A pyrometer tells you how long a wafer stayed near its peak temperature. A diffused dopant step tells you something else: how long the wafer would have had to sit *at* the peak to broaden the step as much, provided the diffusivity at the peak is known. Call the second time $t_{eq}$. The spikes below are model anneals of silicon peaking at 1050 °C, with final ramp rates of 250 K/s up and 100 K/s down. The switch from heating to cooling takes a time $w$. The diffusivity $D$ follows an Arrhenius law with 3.5 eV, suited to boron in lightly doped, undamaged material.

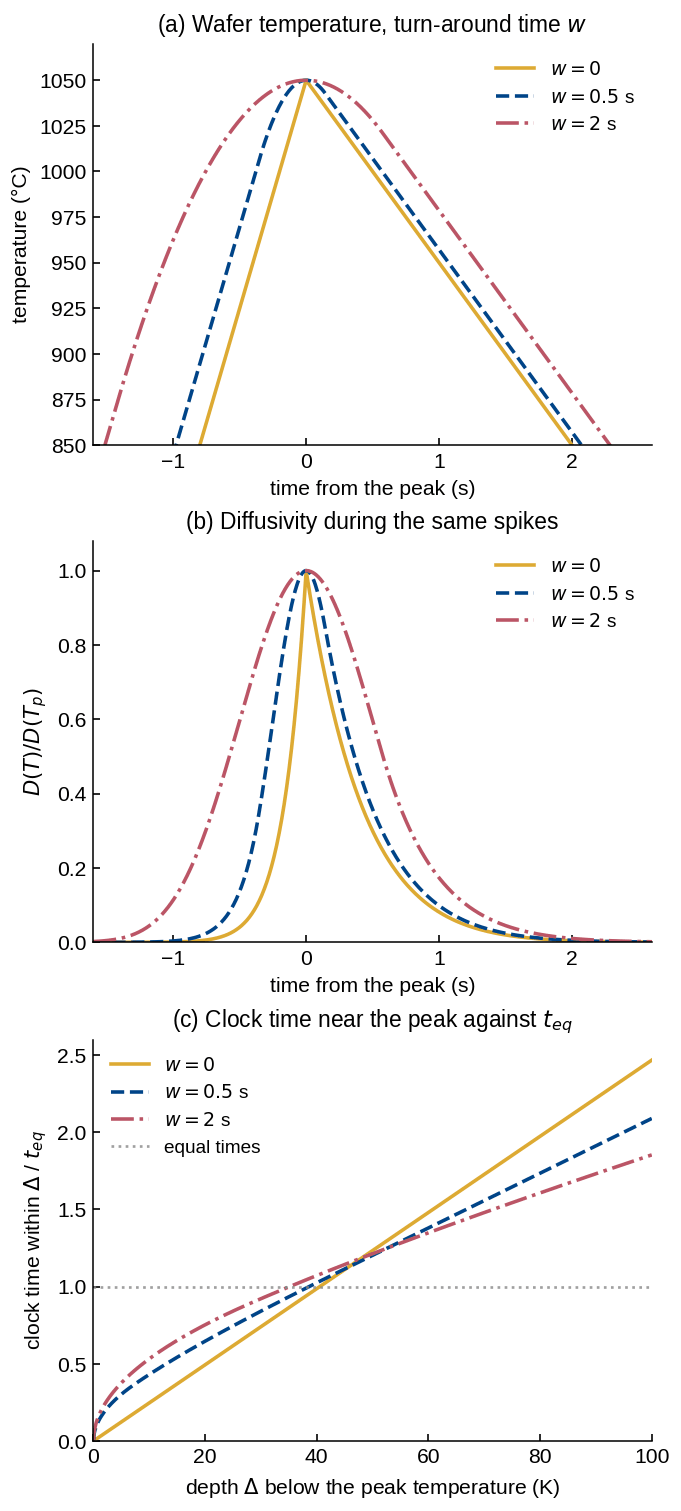

**The task**

Three temperature logs, calculated from these spikes, have lost their labels. All that survives is the factor by which the clock time grows when the window below the peak is widened from 20 K to 40 K:

| Log | Growth factor |
|---|---:|
| P | 1.6 |
| Q | 2.0 |
| R | 1.4 |

1. Which log belongs to which $w$?
2. Order the three wafers by the broadening of identical dopant steps.
3. What kind of anneal would trace the dotted line in panel (c)?
4. At what depth should you read a log if you want $t_{eq}$ but don't know which of the three spikes produced it?

**The line of reasoning**

*Matching the logs.* In panel (c), each clock time is divided by a constant, the $t_{eq}$ of its own spike. That constant cancels when you divide a curve's height at 40 K by its height at 20 K, so the growth factor is a property of shape alone.

A straight ramp takes twice as long to fall twice as far. Log Q is therefore the sharp spike, the only curve that is a straight line through the origin. Near a rounded peak the temperature falls as the square of time, so the clock time grows as the square root of depth, and doubling the depth multiplies it by $\sqrt2\approx1.41$. Log R comes close to this and belongs to $w=2$ s. Log P is the mixed case, $w=0.5$ s: between 20 and 40 K its cooling side is already straight, while its heating side is still rounded.

*Ordering the broadening.* Go to panel (b). Its vertical axis is a pure number, so the area under a curve is a time, and that time is $t_{eq}$. The curves are nested, which gives Q < P < R. The step width grows as $\sqrt{t_{eq}}$, so the order of the widths is the same.

*Naming the dotted line.* A ratio of one at every depth means that widening the window adds no clock time. The wafer must have jumped to the peak, stayed there and jumped back: an ideal isothermal hold. Every moment then counts fully, and the two times are identical.

*Choosing the depth.* Let $C(\Delta)$ be the clock time spent within $\Delta$ of the peak, and let $W(\Delta)=D(T_p-\Delta)/D(T_p)$, where $T_p$ is the peak temperature. Then

$$
t_{eq}=\int C(\Delta)\left(-\frac{dW}{d\Delta}\right)d\Delta .
$$

To see why, take a moment spent at depth $\delta$. It is included in every window deeper than $\delta$, and the weights of those windows add up to $W(\delta)$, exactly the credit that diffusion gives it.

The weights are positive and add up to one. The diffusion time is thus an *average of the pyrometer's clock times* over all window depths. The weights depend on the activation energy and the peak temperature, but not on the shape of the spike.

Divide by $t_{eq}$, and every curve in panel (c) must have the same weighted average: one. No curve can lie above another at all depths. A rounded peak, which gathers much clock time in shallow windows, has to pay for it in deep ones. The crossings are therefore required by the link between the two measurements.

The average does not require all three curves to cross at nearly the same place, but for these spikes they do. Find that narrow region in panel (c) and read its height. A window of 50 K lies within it, and there the three ratios differ by only a few per cent. At 10 K, by contrast, the $w=2$ s ratio is more than twice that of the sharp spike.

**Using the crossing**

A 50 K window corresponds to the 1000 °C level in panel (a). The sharp spike passes it at $-0.2$ s and $+0.5$ s, a clock time of 0.7 s. Divide this by the height you read at the crossing, then do the same with the widths of the other two spikes at 1000 °C. Integrating the diffusivity over the full spikes gives 0.57, 0.79 and 1.27 s, and your three quotients should land close to these values.

One horizontal cut through a temperature trace has thus replaced an area under a diffusivity curve, with no need to know $w$. The conversion belongs to this family of spikes. Insert a hold at the peak and the curve in panel (c) moves towards the dotted line, so the divisor at 50 K falls towards one. The growth factor gives a warning, because it falls towards one as well: a log with a factor well below R's $1.4$ should not be converted with the height of this crossing.